\section{Geometric magnetoresistance of a short channel: response to changes}

A silicon nMOSFET with channel length $L$ and width $W$, $L/W=0.2$, is held in a magnetic field of 5 T normal to the channel. Its resistance rises because the contacts suppress the Hall field. This section derives the size of the rise for finite $L/W$ and uses it to predict what happens when the length, the width, the field or the mobility is changed.

\subsection*{Model and conventions}

The channel occupies $0<x<L$, $0<y<W$. The drain bias is small, so the sheet density $n_s$ is uniform. The electrons have a single mobility $\mu$, independent of energy and field. The contacts at $x=0$ and $x=L$ are equipotentials without series resistance, and no current crosses the sides $y=0$ and $y=W$. The resistance $R$ is the ratio of the voltage between the contacts to the total current $I$.

With $\mathbf J$ the current per unit width and $\rho_s=1/(e n_s\mu)$, the electron drift law is $\mathbf E=\rho_s(\mathbf J+\mu\,\mathbf J\times\mathbf B)$. The field points along $-\hat{\mathbf z}$ and has magnitude $B$, so that
\begin{equation}
\mathbf E=\rho_s\left(\mathbf J+\beta\,\hat{\mathbf z}\times\mathbf J\right),\qquad \beta=\mu B .
\end{equation}
The calculation assumes $\beta\ll1$ and keeps terms up to $\beta^2$.

\subsection*{From dissipation to resistance}

The vector $\hat{\mathbf z}\times\mathbf J$ is perpendicular to $\mathbf J$, hence $\mathbf E\cdot\mathbf J=\rho_s|\mathbf J|^2$. Since $\mathbf J$ is free of divergence, the sides are insulating and the contacts are equipotentials, the total dissipated power is
\begin{equation}
I^2R=\rho_s\int|\mathbf J|^2\,dx\,dy .
\end{equation}
Hold $I$ fixed and expand $\mathbf J=\mathbf J_0+\beta\mathbf J_1+\beta^2\mathbf J_2+\dots$. At zero field $\mathbf J_0=J_0\hat{\mathbf x}$ with $J_0=I/W$, which gives $R(0)=\rho_sL/W$. The higher terms carry no net current through any cross-section, so their products with $\mathbf J_0$ integrate to zero. The reflection $y\to W-y$ reverses the sign of $\beta$ and leaves $R$ unchanged, so odd powers of $\beta$ are absent. Therefore
\begin{equation}
\frac{R(B)}{R(0)}=1+\beta^2 g+O(\beta^4),\qquad
g=\frac{1}{J_0^2LW}\int|\mathbf J_1|^2\,dx\,dy .
\end{equation}

\subsection*{The first-order current}

To first order, $\mathbf E_1=\rho_s(\mathbf J_1+J_0\hat{\mathbf y})$. The added vector is uniform, so $\mathbf J_1$ has neither curl nor divergence. The contacts require $E_{1y}=0$, hence $J_{1y}=-J_0$ there. The sides require $J_{1y}=0$. Write $\mathbf J_1=-J_0(u,\,1-w)$. Then $w$ is harmonic, vanishes at the contacts and equals 1 at the sides. With $k_n=n\pi/L$ and $\eta=y-W/2$, separation of variables gives
\begin{align}
w&=\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\,\sin(k_nx)\,\frac{\cosh(k_n\eta)}{\cosh(k_nW/2)},\\
u&=-\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\,\cos(k_nx)\,\frac{\sinh(k_n\eta)}{\cosh(k_nW/2)} .
\end{align}
The second series follows from $\partial_yu=-\partial_xw$ and $\partial_xu=\partial_yw$. Its integration constant is zero because $\mathbf J_1$ carries no net current.

The integral in $g$ contains $u^2+(1-w)^2=1-2w+(u^2+w^2)$. Direct integration of $w$ gives
\begin{equation}
\int w\,dx\,dy=\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\,\frac{2}{k_n}\,\frac{2\tanh(k_nW/2)}{k_n}
=\frac{16L^2}{\pi^3}\sum_{n\ \mathrm{odd}}\frac{\tanh(k_nW/2)}{n^3}.
\end{equation}
For the squares, orthogonality in $x$ removes the cross terms, and $\sinh^2+\cosh^2$ of $k_n\eta$ equals $\cosh(2k_n\eta)$:
\begin{equation}
\int(u^2+w^2)\,dx\,dy=\sum_{n\ \mathrm{odd}}\frac{16}{n^2\pi^2}\,\frac L2\,
\frac{\sinh(k_nW)}{k_n\cosh^2(k_nW/2)}
=\int w\,dx\,dy .
\end{equation}
With $\lambda=L/W$ it follows that
\begin{equation}
g(\lambda)=1-\frac{16\lambda}{\pi^3}\sum_{n\ \mathrm{odd}}\frac{1}{n^3}\tanh\frac{n\pi}{2\lambda}.
\end{equation}

Now insert $\tanh(z/2)=1-2/(e^{z}+1)$ and $\sum_{n\ \mathrm{odd}}n^{-3}=\tfrac78\zeta(3)$. The result is
\begin{equation}
g(\lambda)=1-C\lambda+\delta(\lambda),\qquad C=\frac{14\,\zeta(3)}{\pi^3},\qquad
0<\delta(\lambda)<2C\lambda\,e^{-\pi/\lambda},
\end{equation}
where $C=0.5428$. The bound on $\delta$ holds because each factor $1/(e^{n\pi/\lambda}+1)$ is smaller than $e^{-\pi/\lambda}$. Dropping $\delta$ gives the working formula for the fractional magnetoresistance:
\begin{equation}
M\equiv\frac{R(B)}{R(0)}-1=(\mu B)^2\left(1-C\,\frac LW\right).
\end{equation}

\subsection*{The question}

Take an assumed mobility of 400 cm$^2$/(V\,s) and an assumed sheet density of 5 × 10¹² cm$^{-2}$. Then $\mu B=0.200$. One condition is changed at a time, and all others stay as they are:
\begin{itemize}
\item[A.] The length $L$ is doubled.
\item[B.] The width $W$ is doubled.
\item[C.] The field $B$ is halved.
\item[D.] The mobility falls to an assumed 320 cm$^2$/(V\,s).
\end{itemize}
In which direction, and by how much, do the fractional magnetoresistance $M$ and the added resistance $\Delta R=R(B)-R(0)$ change?

\subsection*{Prediction by reasoning}

Far from the sides $w$ and $u$ vanish, and $\mathbf J_1=-J_0\hat{\mathbf y}$. The current there crosses the channel obliquely, and the integrand $|\mathbf J_1|^2$ of $g$ equals $J_0^2$. Near a side the current must run parallel to the edge. This disturbance decays inward as $e^{-\pi d/L}$ at distance $d$ from the side, so its reach is set by $L$ and not by $W$. The working formula expresses the net loss as a width:
\begin{equation}
M=\beta^2\,\frac{W-CL}{W}.
\end{equation}
The two sides together cost as much as if a strip of width $CL$ had no magnetoresistance. In the starting device this strip is 10.9 \% of $W$.

\paragraph{A. Longer channel.} The lost strip doubles while $W$ stays fixed, so $M$ falls. If the starting value of $M$ is taken as roughly $\beta^2$, the fall is estimated as $C\lambda$, or 10.9 \%. The resistance $R(0)$ doubles at the same time. Hence $\Delta R=R(0)M$ rises, but by less than a factor of 2.

\paragraph{B. Wider channel.} The lost strip keeps its width but becomes half as large a fraction of $W$, so $M$ rises. The same rough estimate gives $C\lambda/2$, or 5.43 \%. Since $R(0)$ is halved, $\Delta R$ falls, but to more than half its starting value.

\paragraph{C. Weaker field.} The geometry factor does not contain $B$, and $R(0)$ does not change. Both $M$ and $\Delta R$ fall to one quarter. Reversing the field instead of halving it would change neither, because $M$ is even in $B$.

\paragraph{D. Lower mobility.} The mobility enters $M$ as a square. A fall of 20 \% in $\mu$ therefore lowers $M$ by about twice that percentage in a linear estimate. But $R(0)$ rises as $1/\mu$, so $\Delta R$ is proportional to $\mu$ and falls by 20 \%.

\subsection*{Prediction by calculation}

For A and B the ratios of new to old magnetoresistance are
\begin{equation}
\frac{M_A}{M}=\frac{1-2C\lambda}{1-C\lambda}=1-\frac{C\lambda}{1-C\lambda},\qquad
\frac{M_B}{M}=\frac{1-C\lambda/2}{1-C\lambda}=1+\frac{C\lambda/2}{1-C\lambda}.
\end{equation}
The denominator $1-C\lambda$ is what the rough estimates left out. It makes both changes larger than estimated: $M$ falls by 12.2 \% in A and rises by 6.09 \% in B. For C and D,
\begin{equation}
\frac{M_C}{M}=\frac14,\qquad \frac{M_D}{M}=\left(\frac{\mu_D}{\mu}\right)^2 ,
\end{equation}
so that $M$ falls by 36 \% in D. The linear estimate was larger because it omitted the square of the relative change in $\mu$.

With $R(0)=L/(W e n_s\mu)$ the model device gives the following values.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $L/W$ & $\mu B$ & $R(0)$ ($\Omega$) & $M$ (\%) & $\Delta R$ ($\Omega$)\\
\hline
Start & 0.2 & 0.200 & 624 & 3.57 & 22.3\\
A: $L$ doubled & 0.400 & 0.200 & 1250 & 3.13 & 39.1\\
B: $W$ doubled & 0.100 & 0.200 & 312 & 3.78 & 11.8\\
C: $B$ halved & 0.2 & 0.100 & 624 & 0.891 & 5.56\\
D: $\mu$ lowered & 0.2 & 0.160 & 780 & 2.28 & 17.8\\
\hline
\end{tabular}
\end{center}

The signs agree with the reasoning in every row. In A and B, $M$ and $\Delta R$ move in opposite directions: the change of $R(0)$ outweighs the change of the geometry factor. The added resistance is multiplied by 1.76 in A and by 0.530 in B.

The neglected $\delta$ is bounded most weakly in A, where $L/W$ is largest. There it adds less than 1.7 × 10⁻⁴ to a geometry factor of 0.783.

The two curves separate visibly only well to the right of the three marked devices: at $L/W=1$ the full series gives 1/2 and the working formula 0.457. Plotted is the geometry factor $M/(\mu B)^2$ against $L/W$, to lowest order in $\mu B$, with points for the starting device and for cases A and B. For still longer channels the straight line falls below zero, while the full factor stays positive.

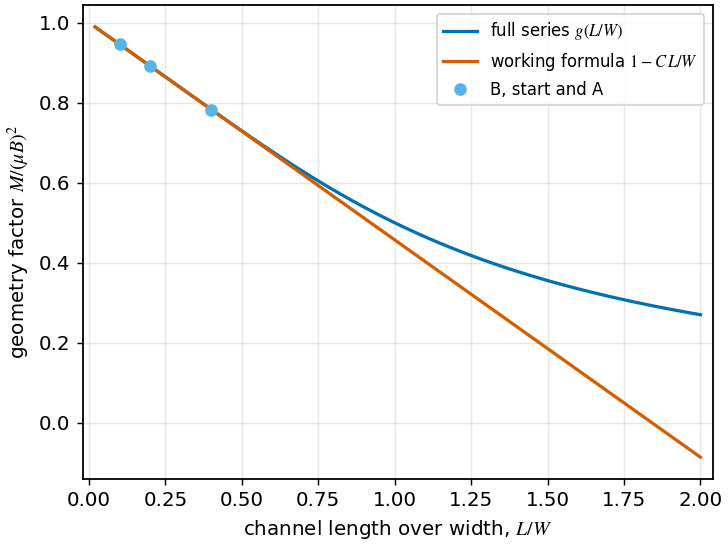

\subsection*{Consequence for the extracted mobility}

Suppose the mobility is evaluated with the formula for an infinitely wide channel, $M=(\mu B)^2$. The apparent mobility is then
\begin{equation}
\mu_{\mathrm{app}}=\frac{\sqrt M}{B}=\mu\sqrt{1-C\,\frac LW}.
\end{equation}
In the starting device it is 378 cm$^2$/(V\,s). After doubling the length it is 354 cm$^2$/(V\,s), and after doubling the width 389 cm$^2$/(V\,s), although $\mu$ is the same in all three. The apparent dependence on channel dimensions is removed by
\begin{equation}
\mu=\frac1B\sqrt{\frac{R(B)/R(0)-1}{1-C\,L/W}} .
\end{equation}
Halving the field leaves $\mu_{\mathrm{app}}$ unchanged, since $\sqrt M$ and $B$ are both halved. A field sweep within the range $\mu B\ll1$ therefore does not reveal the geometric error, whereas a comparison of devices with different $L/W$ but the same $\mu$ does.